SOLUTION KEY: REMOVAL OF AN OXIDE FILM BY GROWING VOIDS

QUESTION

An oxide film of uniform thickness covers a flat substrate held at constant temperature. At t = 0 the film opens at randomly placed pinholes with n pinholes per unit area. Each pinhole becomes a circular void whose radius grows at the constant speed v.

(a) Find the mean fraction of oxide remaining at time t for a finite number of pinholes.
(b) Find the remaining fraction θ(t) of a large film, and show that it does not depend on the particular arrangement of the pinholes.
(c) Find the removal rate, and confirm it from the length of the void edges.
(d) Find when the removal rate peaks, and how much oxide remains at that moment.
(e) Find the mean removal time and the time needed to reach a chosen remaining fraction q.
(f) Evaluate the results for a model Ga oxide film on GaAs.

PREMISES AND CONVENTIONS

P1. The film is a square of side L and area A = L², with opposite edges identified. It therefore has no boundary, and all its points are equivalent.

P2. There are N = nA pinholes. Their positions are independent and uniformly distributed over A. All of them open at t = 0 with zero radius, and no others form later.

P3. At time t each pinhole is the centre of a disc of radius vt. The cleared region is the union of these discs. Where voids have merged, the parts of their edges that still border oxide keep moving at speed v.

P4. Oxide outside the discs keeps its full thickness. The remaining fraction of the oxide is therefore equal to the fraction of the area still covered.

For a finite film, times are restricted to 2vt ≤ L, so that a disc does not overlap itself across the identified edges. Any fixed t meets this condition once L is large enough. The removal rate R = −dθ/dt is counted positive when oxide disappears, and ln is the natural logarithm.

(a) MEAN REMAINING FRACTION FOR N PINHOLES [5 marks]

Choose a fixed point x of the film. By P3, x is cleared at time t exactly when at least one pinhole lies within the distance vt of x. Oxide therefore survives at x exactly when the disc of radius vt centred on x contains no pinhole. This disc has the area

a = πv²t².

By P2, one pinhole falls inside the disc with probability a/A and misses it with probability 1 − a/A. The positions are independent, so the probability that all N pinholes miss is the product

P_N = (1 − a/A)^N.   (1)

To pass from a point to the whole film, let S(x) = 1 if oxide survives at x and S(x) = 0 if it does not. The remaining fraction for one arrangement of pinholes is

θ_N = (1/A) ∫ S(x) dA.

Averaging over all arrangements can be carried out under the integral. The mean of S(x) is P_N at every x, so

⟨θ_N⟩ = P_N.   (2)

Overlap of voids needs no separate correction: a point covered by several discs is counted once, as cleared.

(b) THE LARGE FILM [6 marks]

Let N and A grow together at fixed n = N/A. Then a/A = na/N, and the expansion ln(1 − u) = −u + O(u²) gives

ln P_N = N ln(1 − na/N) = −na + O(1/N).

Hence P_N → exp(−na).

This is the limit of the mean. It remains to show that a single film follows the mean. The variance of θ_N is

Var θ_N = (1/A²) ∬ C(x, y) dA dA′,

where C(x, y) = ⟨S(x)S(y)⟩ − P_N² is the covariance of the survival at x and y. Two cases cover all pairs of points.

Case 1: x and y are at least 2vt apart. The discs around them do not overlap, so both points survive with probability (1 − 2a/A)^N. Since

(1 − a/A)² = 1 − 2a/A + (a/A)² ≥ 1 − 2a/A,

this probability is at most P_N², and C ≤ 0.

Case 2: x and y are closer than 2vt. The covariance of two quantities with equal variance cannot exceed that variance, by the Cauchy–Schwarz inequality. Here the variance is P_N(1 − P_N), which is at most 1/4. For each x, the points y of this case fill an area of at most π(2vt)² = 4a.

Together the two cases give

Var θ_N ≤ (1/A²) · A · 4a · (1/4) = a/A.   (3)

The right-hand side tends to zero as A grows. By Chebyshev's inequality, the probability that θ_N differs from its mean by more than any fixed amount also tends to zero. The remaining fraction of the large film is therefore

θ(t) = exp(−πnv²t²).   (4)

This is the Avrami law for voids that all start at t = 0 and grow in two dimensions. Taking logarithms twice gives

ln(−ln θ) = 2 ln t + ln(πnv²),

a straight line of slope 2 against ln t. Its intercept fixes the product nv², but not n and v separately.

(c) REMOVAL RATE [4 marks]

Differentiating (4) gives

R(t) = −dθ/dt = 2πnv²t exp(−πnv²t²).   (5)

The edge length gives the same rate. Without overlap, the void edges would have the length n · 2πvt per unit area of film. A point on the edge of one void borders oxide exactly when the other N − 1 pinholes all lie farther than vt from it. The probability of this is (1 − a/A)^(N−1), which also tends to exp(−na). The mean length of active edge per unit area is therefore

ℓ(t) = 2πnvt exp(−πnv²t²).

Each element of active edge advances at speed v into the oxide, so R = vℓ, in agreement with (5).

The two factors of ℓ have separate meanings. The factor proportional to t describes the growth of the circumferences. The exponential describes the loss of edge where voids have merged.

(d) PEAK OF THE REMOVAL RATE [5 marks]

Differentiating (5) with the product rule gives

dR/dt = 2πnv² exp(−πnv²t²) (1 − 2πnv²t²).

The factors before the bracket are positive. The bracket is positive for small t, vanishes once for t > 0, and is negative afterwards. The rate therefore rises to a single maximum and then falls. The maximum lies at

t_p = 1/(v√(2πn)).   (6)

At this time πnv²t_p² = 1/2, so (4) gives

θ(t_p) = exp(−1/2).   (7)

This fraction contains neither n nor v. Inserting (6) in (5) gives the peak rate

R(t_p) = v√(2πn) exp(−1/2) = exp(−1/2)/t_p.   (8)

With the scaled time τ = t/t_p, the results (4) and (5) become

θ = exp(−τ²/2),   R = (τ/t_p) exp(−τ²/2).   (9)

In the large-film limit, θ is thus the same function of τ for all values of n and v. Doubling v halves t_p, whereas n must be made four times larger to halve it.

The plot below shows the remaining fraction θ and the scaled removal rate t_p R from (9) against τ, for a large film with any fixed n and v. The rate rises from zero to its maximum at τ = 1, where the two curves cross at the common value exp(−1/2) = 0.607, and then falls as the remaining oxide disappears.

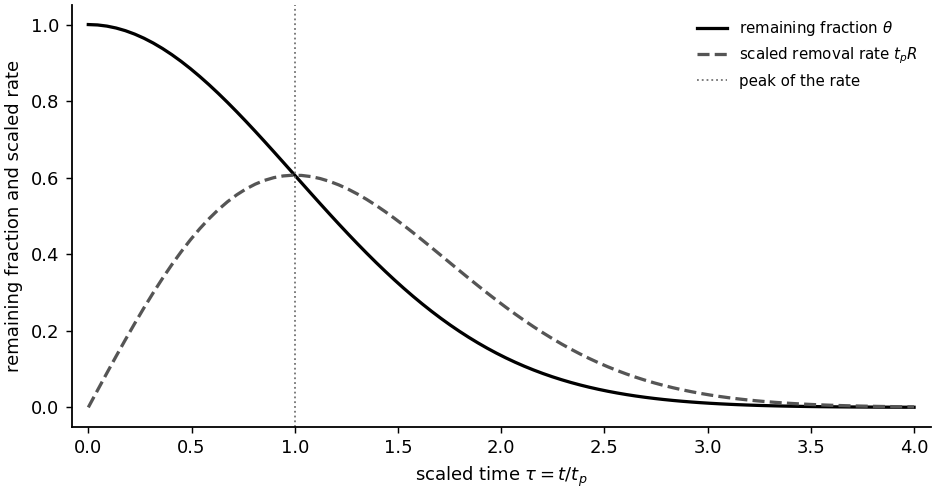

(e) MEAN REMOVAL TIME AND TIME TO A CHOSEN FRACTION [4 marks]

R(t) dt is the fraction of the film cleared between t and t + dt. The mean time at which a point of the film is cleared is therefore

t_m = ∫₀^∞ t R(t) dt.

Integrate by parts with R = −dθ/dt. The boundary term tθ vanishes at both limits, which leaves a Gaussian integral:

t_m = ∫₀^∞ exp(−πnv²t²) dt = 1/(2v√n).   (10)

Dividing by (6) gives t_m/t_p = √(π/2), which is larger than 1. The mean removal time comes after the peak of the rate.

For a chosen remaining fraction q between 0 and 1, setting θ = q in (4) and solving for the positive time gives

t_q = (1/v)√(ln(1/q)/(πn)) = t_p √(2 ln(1/q)).   (11)

(f) NUMERICAL ILLUSTRATION [6 marks]

The model system is a Ga oxide film on GaAs that opens from pinholes at a constant 860 K. The pinhole density is assumed to be n = 10⁸ cm⁻², and the edge speed at this temperature is assumed to be v = 2 nm/s. The film area is A = 1 cm². The results below belong to this model.

Peak time, from (6): t_p = 199 s.

Void radius at the peak: vt_p = 399 nm.

Remaining fraction at the peak, from (7): θ(t_p) = 0.607. The cleared fraction is 0.393. The void areas counted without regard to overlap would add up to πnv²t_p² = 1/2 of the film area. This sum exceeds the cleared fraction because it counts a point covered by k discs k times, whereas the cleared fraction counts it once.

Peak rate, from (8): R(t_p) = 0.304 percent of the film area per second.

Mean removal time, from (10): t_m = 250 s.

Time until the fraction q = 0.01 remains, from (11): t_q = 605 s.

The scaled forms (9) give the course of the removal:

t/t_p | t in s | θ | R in percent of film area per second
1/2 | 99.7 | 0.882 | 0.221
1 | 199 | 0.607 | 0.304
2 | 399 | 0.135 | 0.136
3 | 598 | 0.0111 | 0.0167

The film contains N = nA = 1.00 × 10⁸ pinholes. At the peak a/A = 1/(2N), so by (3) the standard deviation of the remaining fraction between different pinhole arrangements is at most 1/√(2N) = 7.07 × 10⁻⁵. The condition 2vt ≤ L holds at all the times listed.

Answer: the removal rate of the model film peaks after 199 s, when the fraction exp(−1/2) = 0.607 of the oxide remains.